The adiabatic theorem through a level crossing

PROBLEM

A closed two-level system obeys iħ ∂ψ/∂t = H(s)ψ, with s = t/T and 0 ≤ s ≤ 1. The Hermitian matrix H(s) does not depend on T. Its eigenvalues E₁(s), E₂(s) and orthonormal eigenvectors |1⟩, |2⟩ are smooth (infinitely differentiable) in s. The labels follow the smooth branches, not the order of the energies. With u = s − s₀ and 0 < s₀ < 1, the gap is

Δ = E₂ − E₁ = a u^k f(u), f(0) = 1.

Here a is a nonzero real energy, the positive integer k is the order of contact, and f is smooth and positive on the whole path. The levels therefore meet at s₀ and nowhere else. The system starts in |1⟩. Define

w(s) = ⟨1|∂ₛ2⟩, w₀ = w(s₀), P = |⟨2|ψ⟩|² at s = 1.

The following statements are to be proved for T → ∞ with H(s) fixed.

(I) The state follows the smooth branch |1⟩: uniformly along the path, |⟨2|ψ⟩| = O(T^(−1/(k+1))).

(II) For a linear crossing, k = 1, the leading term of the transition probability is

P ≈ 2πħ|w₀|²/(T|a|).

(a) Write the equations of motion in the moving basis.
(b) Prove (I) and (II) by stationary phase.
(c) Prove them again from the geometry of the Bloch sphere and a solvable reference problem.
(d) State what each route assumes.
(e) Apply the result to two bands of opposite mirror parity in a model two-dimensional channel driven by an electric field.

SOLUTION

(a) Equations of motion

Normalisation makes ⟨j|∂ₛj⟩ purely imaginary for j = 1, 2. Multiplying |j⟩ by exp(−∫⟨j|∂ₛj⟩ds) is thus a change of phase, after which ⟨j|∂ₛj⟩ = 0. We adopt this gauge. The basis vectors then carry the geometric phase, and |w| is unchanged. Differentiating ⟨2|1⟩ = 0 gives ⟨2|∂ₛ1⟩ = −w*.

Put ε = ħ/T and write

ψ = exp[−(i/2ε)∫(E₁ + E₂)ds] (c₁|1⟩ + c₂|2⟩).

Projecting iε ∂ₛψ = Hψ on the two basis vectors gives

iε dc₁/ds = −(Δ/2)c₁ − iεw c₂,
iε dc₂/ds = +(Δ/2)c₂ + iεw* c₁.

The coefficient matrix is Hermitian, so |c₁|² + |c₂|² = 1 throughout.

Next choose a coordinate y in which the gap is a pure power. Integration from s₀ gives

∫Δ ds = a u^(k+1) Q(u)/(k+1), Q(u) = (k+1) ∫₀¹ τ^k f(τu) dτ.

Q is smooth and positive, with Q(0) = 1. Set y = u Q^(1/(k+1)). Then Δ ds = a y^k dy, and dy/ds = f Q^(−k/(k+1)) is positive and equals 1 at s₀. The path becomes an interval y₋ ≤ y ≤ y₊ of length ℓ that contains 0 in its interior. The coupling becomes g(y) = w ds/dy, which is smooth, is independent of T and has g(0) = w₀.

Complex conjugation of the equations replaces a by −a and g by g* without changing |c₁| or |c₂|. We may therefore take a > 0. A constant phase factor in c₂ then makes g(0) = |w₀|. Define the dimensionless width and the phase

δ = (ħ/(T|a|))^(1/(k+1)), φ(y) = (y/δ)^(k+1)/(k+1). (1)

With a prime for d/dy,

c₁′ = +(i/2)φ′c₁ − g c₂,
c₂′ = −(i/2)φ′c₂ + g* c₁, φ′ = y^k/δ^(k+1). (2)

Statement (I) now reads |c₂| = O(δ), and (II) reads P ≈ 2π|w₀|²δ².

One estimate from calculus serves both routes. Let W = max|g|, W₁ = max|g′| and C = 3W + ℓW₁. Take any subinterval on one side of 0 on which |y| ≥ L > 0. Let V be the sum of the values of |g/y^k| at its two ends and of ∫|(g/y^k)′|dy over it. Each end value is at most W/L^k. Since |y| ≤ ℓ, the integrand is at most (kW + ℓW₁)/|y|^(k+1), whose integral is at most (W + ℓW₁/k)/L^k. Hence

V ≤ C/L^k. (3)

Below, T is large enough that the central intervals used lie inside the path.

(b) First derivation: stationary phase

Step 1. Remove the dynamical phase.

Put c₁ = b₁ exp(iφ/2) and c₂ = b₂ exp(−iφ/2). Equations (2) become

b₁′ = −g exp(−iφ) b₂, b₂′ = g* exp(iφ) b₁. (4)

The overall phase of ψ is chosen so that b₁ = 1 and b₂ = 0 at y₋. Define

F(y) = ∫ g* exp(iφ) dy, taken from y₋ to y,

and let m be the maximum of |F| on the path.

Step 2. Bound the oscillatory integral.

The part of the range with |y| ≤ δ contributes at most 2Wδ to |F|. Outside it, write

exp(iφ) = −i δ^(k+1) y^(−k) d[exp(iφ)]/dy (5)

and integrate by parts. The boundary terms and the remaining integral are together at most δ^(k+1)V in modulus. By (3) with L = δ, each side contributes at most Cδ. Therefore

m ≤ 2(W + C)δ. (6)

Step 3. Bound the amplitude and the error of the first-order term.

The second of equations (4) is b₂′ = F′b₁. Integrate it by parts and use the first:

b₂(y) = F(y)b₁(y) + ∫ F g exp(−iφ) b₂ dy, (7)

with the integral again from y₋ to y. Since |b₁| and |b₂| do not exceed 1,

|b₂| ≤ (1 + ℓW)m.

With (6), this proves (I).

Put this bound into the first of equations (4) and integrate. The result is |b₁ − 1| ≤ ℓW(1 + ℓW)m. In (7), replacing b₁ by 1 then costs at most ℓW(1 + ℓW)m², and the integral is bounded by the same amount. Thus

|b₂(y₊) − F(y₊)| ≤ 2ℓW(1 + ℓW)m² = O(δ²). (8)

Step 4. Isolate the stationary point.

The phase is stationary at y = 0. Write g* = |w₀| + yG(y), where G is smooth. The term yG contributes at most δ² max|G| from |y| ≤ δ. For |y| ≥ δ, use (5) and integrate by parts. The end values of y^(1−k)G and the integral of the modulus of its derivative are O(δ^(1−k)), so this contribution is also O(δ²).

In the constant term, extend the range to the whole real line. By (5), the two added tails are at most 2δ^(k+1)/|y₋|^k and 2δ^(k+1)/y₊^k, which are O(δ²) for every k ≥ 1. Substituting y = δx and using (8),

b₂(y₊) = |w₀| δ Jₖ + O(δ²), (9)

where Jₖ = ∫ exp(ixⁿ/n) dx over the real line and n = k + 1.

Step 5. Evaluate Jₖ.

On the positive half-line, rotate the contour to x = ρ exp(iπ/2n). The integrand is entire, and the connecting arc contributes nothing in the limit, by Jordan's inequality, because n ≥ 2. The half-line gives

exp(iπ/2n) ∫₀^∞ exp(−ρⁿ/n) dρ = exp(iπ/2n) n^(1/n) Γ(1 + 1/n).

The negative half-line gives the same value for even n and its complex conjugate for odd n. Consequently

|Jₖ| = 2 n^(1/n) Γ(1 + 1/n) for odd k,
|Jₖ| = 2 n^(1/n) Γ(1 + 1/n) cos(π/2n) for even k.

The first values are |J₁| = √(2π) = 2.507, |J₂| = 2.231 and |J₃| = 2.564.

Step 6. Square the amplitude.

From (1) and (9),

P = |Jₖ|² |w₀|² (ħ/(T|a|))^(2/(k+1)) + O(T^(−3/(k+1))). (10)

No Jₖ vanishes, so the exponent in (I) cannot be improved when w₀ ≠ 0. For k = 1,

P = 2πħ|w₀|²/(T|a|) + O(T^(−3/2)),

which proves (II).

(c) Second derivation: Bloch sphere and a reference problem

This route starts again from (2) and (3) and uses no result of part (b).

Step 1. Write the motion as a precession.

Let σ = (σx, σy, σz) be the Pauli matrices and c the column (c₁, c₂). Equations (2) are

i c′ = ½(Ω·σ)c, Ω = (2 Im g, 2 Re g, −φ′).

The unit Bloch vector r = c†σc therefore obeys r′ = Ω × r. Its polar angle ϑ, measured from the z axis, satisfies |c₂| = sin(ϑ/2), and ϑ = 0 at the start.

Step 2. Bound the tilt near the crossing.

Rotation about z leaves ϑ unchanged. The transverse part of Ω has length 2|g|, so ϑ changes at a rate of at most 2W. Across the inner interval |y| ≤ L it changes by at most 4WL.

Step 3. Bound the tilt away from the crossing.

On an outer interval, |y| ≥ L, the z component of Ω does not vanish. Let ξ be the two-component vector (Ωx, Ωy)/Ωz. The precession axis is the unit vector

N = (ξ, 1)/√(1 + |ξ|²).

Its angle to the z axis is arctan|ξ|, which is at most |ξ|. Also |N′| ≤ |ξ′|, because N is obtained by normalising a vector of length at least 1.

Precession about N preserves the angle between r and N. That angle can therefore change by no more than the length of the curve traced by N. By the triangle inequality on the sphere, the change of ϑ is at most the sum of the two end values of |ξ| and of ∫|ξ′|dy. Now

|ξ| = 2δ^(k+1)|g/y^k|, |ξ′| = 2δ^(k+1)|(g/y^k)′|.

By (3), on each outer interval,

|change of ϑ| ≤ 2Cδ^(k+1)/L^k. (11)

Step 4. Add the three intervals.

Since |c₂| ≤ ϑ/2, at every point of the path

|c₂| ≤ 2WL + 2Cδ^(k+1)/L^k.

The choice L = δ gives |c₂| ≤ 2(W + C)δ. This proves (I).

Step 5. For k = 1, compare with a reference problem.

The reference problem is (2) with g replaced by the constant |w₀| and with y running over the whole real line. Call its transition probability P_ref.

Factor the propagator of the original problem as U₊U₀U₋, where U₀ belongs to |y| ≤ L and U₋, U₊ to the outer intervals. By (11), the off-diagonal elements of U₋ and U₊ are at most Cδ²/L in modulus. Each of these unitary matrices thus differs from a diagonal matrix of phases by O(δ²/L). Such phases do not alter the modulus of a matrix element, so

√P = |(U₀)₂₁| + O(δ²/L).

The same holds for the reference problem. There g′ = 0, so the bound (11) does not involve the length of the outer intervals, and they may be infinite.

On the inner interval, the two Hermitian generators differ in operator norm by |g − g(0)| ≤ W₁|y|. By Duhamel's formula, two unitary propagators differ in norm by at most the integral of the norm of the difference of their generators. Here that integral is at most W₁L². Hence

√P = √P_ref + O(δ²/L) + O(L²).

Taking L = δ^(2/3) makes the two errors of the same order:

√P = √P_ref + O(δ^(4/3)). (12)

Step 6. Solve the reference problem.

Put x = y/δ and γ = |w₀|δ. If γ = 0, the levels are uncoupled and P_ref = 0, so take γ > 0. The equations are

dc₁/dx = (ix/2)c₁ − γc₂, dc₂/dx = −(ix/2)c₂ + γc₁. (13)

With c₁ = A exp(ix²/4) and c₂ = B exp(ix²/4), they become

dA/dx = −γB, dB/dx = −ixB + γA.

Eliminating A gives

d²B/dx² + ix dB/dx + (i + γ²)B = 0. (14)

Set λ = exp(−iπ/4) and consider

B(x) = ∫₀^∞ Z dρ, Z = ρ^(−iγ²) exp(−ρ²/2 + λxρ).

Since λ² = −i, the operator in (14) turns Z into

(−iρ² + iλxρ + i + γ²)Z = i ∂(ρZ)/∂ρ.

The product ρZ vanishes at both ends of the range, so B solves (14). For x < 0, the relation Re λ = 1/√2 gives |B| ≤ √2/|x|. Thus B → 0 as x → −∞. Up to normalisation, this is the solution that starts in level 1.

At x = 0 we have γA = dB/dx, and both integrals are gamma functions. With μ = γ²/2,

B(0) = 2^(−1/2 − iμ) Γ(1/2 − iμ),
γA(0) = λ 2^(−iμ) Γ(1 − iμ).

The reflection formula gives |Γ(1/2 − iμ)|² = π/cosh(πμ) and |Γ(1 − iμ)|² = πμ/sinh(πμ). Therefore

|c₂(0)/c₁(0)|² = tanh(πγ²/2).

For the normalised solution it follows that

|c₁(0)|² − |c₂(0)|² = [1 − tanh(πγ²/2)]/[1 + tanh(πγ²/2)] = exp(−πγ²). (15)

Step 7. Carry the solution to x → +∞ by symmetry.

Substitution in (13) shows that d(x) = (c₁(−x), −c₂(−x)) is also a solution. It lies wholly in level 1 as x → +∞. Unitary evolution keeps the scalar product d†c constant. At x = 0 this product is the left side of (15), and as x → +∞ its modulus tends to the final value of |c₁|. That value is therefore exp(−πγ²), and

P_ref = 1 − exp(−2πγ²). (16)

Step 8. Combine the results.

From (16), √P_ref = √(2π) γ + O(γ³). Insert this in (12) and square, using γ² = ħ|w₀|²/(T|a|):

P = 2πħ|w₀|²/(T|a|) + O(T^(−7/6)).

This proves (II), with the same coefficient as in part (b).

(d) What each route assumes

Both routes assume unitary evolution in a two-dimensional state space, a path H(s) independent of T, and a start in |1⟩. Both assume eigenvalues and eigenvectors that continue smoothly through s₀, which keeps w bounded there. Both assume that the gap has a single zero, of finite order, in the interior of the path. The limit is T → ∞ with these data fixed, so that δ → 0.

The first route treats the coupling by iteration. Its small quantity is the oscillatory integral F, and g itself need not be small. Bounds on g and g′ suffice for (I). The leading coefficient also uses a bound on G′, which a bounded g″ supplies. The evaluation of Jₖ uses the interior position of s₀, since both half-lines contribute. This route gives the coefficient for every k, with an amplitude error O(δ²).

The second route uses the representation of a two-level state by a unit vector, and it evaluates no integral by stationary phase. Bounds on g and g′ suffice for both (I) and (II). It proves (I) for every k. Its coefficient requires k = 1, because (13) has a gap linear in x; that linearity and the constant coupling give the integral solution and the reflection symmetry. The amplitude error is O(δ^(4/3)). Formula (16) holds for every γ in the reference problem. Its terms of order γ⁴ and higher lie within the remainder of step 8, so the comparison transfers its leading term to the original problem.

On either route, the gap changes sign at s₀ when k is odd. A system that starts in the lower level then ends in the upper level with probability 1 − P. When k is even, the order of the levels is preserved.

(e) Bands of opposite mirror parity

Take a model two-dimensional channel with wave vector q = (qx, qy), measured from a band-touching point, and

H(q) = ħv(qx σz + qy σx).

The velocity v = 5 × 10⁵ m/s is an assumed parameter, and the results below are those of this model. One electron moves without scattering in a uniform in-plane field ℰ. The acceleration theorem gives ħ dq/dt = −eℰ, where e is the elementary charge.

The mirror operator M = σz satisfies M H(qx, qy) M = H(qx, −qy). On the line qy = 0 it commutes with H. There the two bands have mirror parities +1 and −1, and they cross at q = 0.

For a path along this line, each smooth branch keeps its parity. Since M is constant, |∂ₛ2⟩ has the parity of |2⟩ and is orthogonal to |1⟩. Thus w = 0 along the whole path, and (2) gives P = 0 for every T.

Now let the path touch the mirror line at the crossing and leave it on either side:

q = κ u^k (1, βu), u = s − 1/2,

with κ > 0 and β > 0. Then H = ħvκ u^k (σz + βu σx). With tan θ = βu, the smooth branches are

|1⟩ = (cos(θ/2), sin(θ/2)), |2⟩ = (−sin(θ/2), cos(θ/2)),

E₁ = −E₂ = ħvκ u^k √(1 + β²u²).

These real vectors satisfy the gauge condition of part (a). They give

w = −½ dθ/du = −β/[2(1 + β²u²)], |w₀| = β/2, a = −2ħvκ.

For k = 1, the electron starts in the lower band. The field has a constant x component of magnitude |ℰx| = ħκ/(eT), and a y component that passes linearly through zero at the crossing. By (II), the probability of ending in the lower band has the leading term

P ≈ πβ²/(4vκT) = πχ²e|ℰx|/(16ħv),

where χ = 2β/κ is the curvature of the path at q = 0.

Take κ = 0.4 nm⁻¹, β = 0.8 and T = 1 ps. Then |a| = 0.263 eV, |ℰx| = 2.63 kV/cm, χ = 4 nm and δ = 0.0500. The leading term is P ≈ 0.00251. With the complementary probability, the electron follows its smooth branch into the upper band.

For k = 2, the path reaches the touching point and turns back, and |1⟩ is the upper band on both sides. The same parameters give δ = (2vκT)^(−1/3) = 0.136. By (10), the probability of a transition to the lower band has the leading term

P ≈ |J₂|²(β²/4)(2vκT)^(−2/3) = 0.0147.

Doubling T divides the leading term by 2 for the linear crossing and by 2^(2/3) = 1.59 for the second-order contact.

The duration T is varied in the figure at fixed v = 5 × 10⁵ m/s, κ = 0.4 nm⁻¹ and β = 0.8; on its logarithmic axes the leading terms of P are straight lines of slope −1 for k = 1 and −2/3 for k = 2. Each is compared with the first-order probability |F(y₊)|², integrated numerically over the whole path, whose amplitude differs from the exact one by O(δ²) according to (8). The ends of the path make this probability oscillate about the leading term, with a relative size that decreases as T grows.

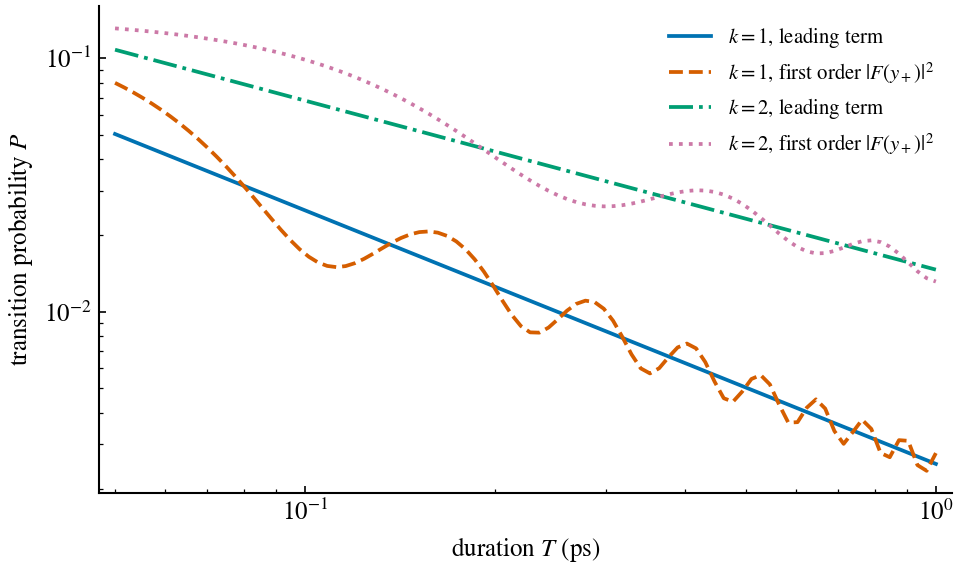

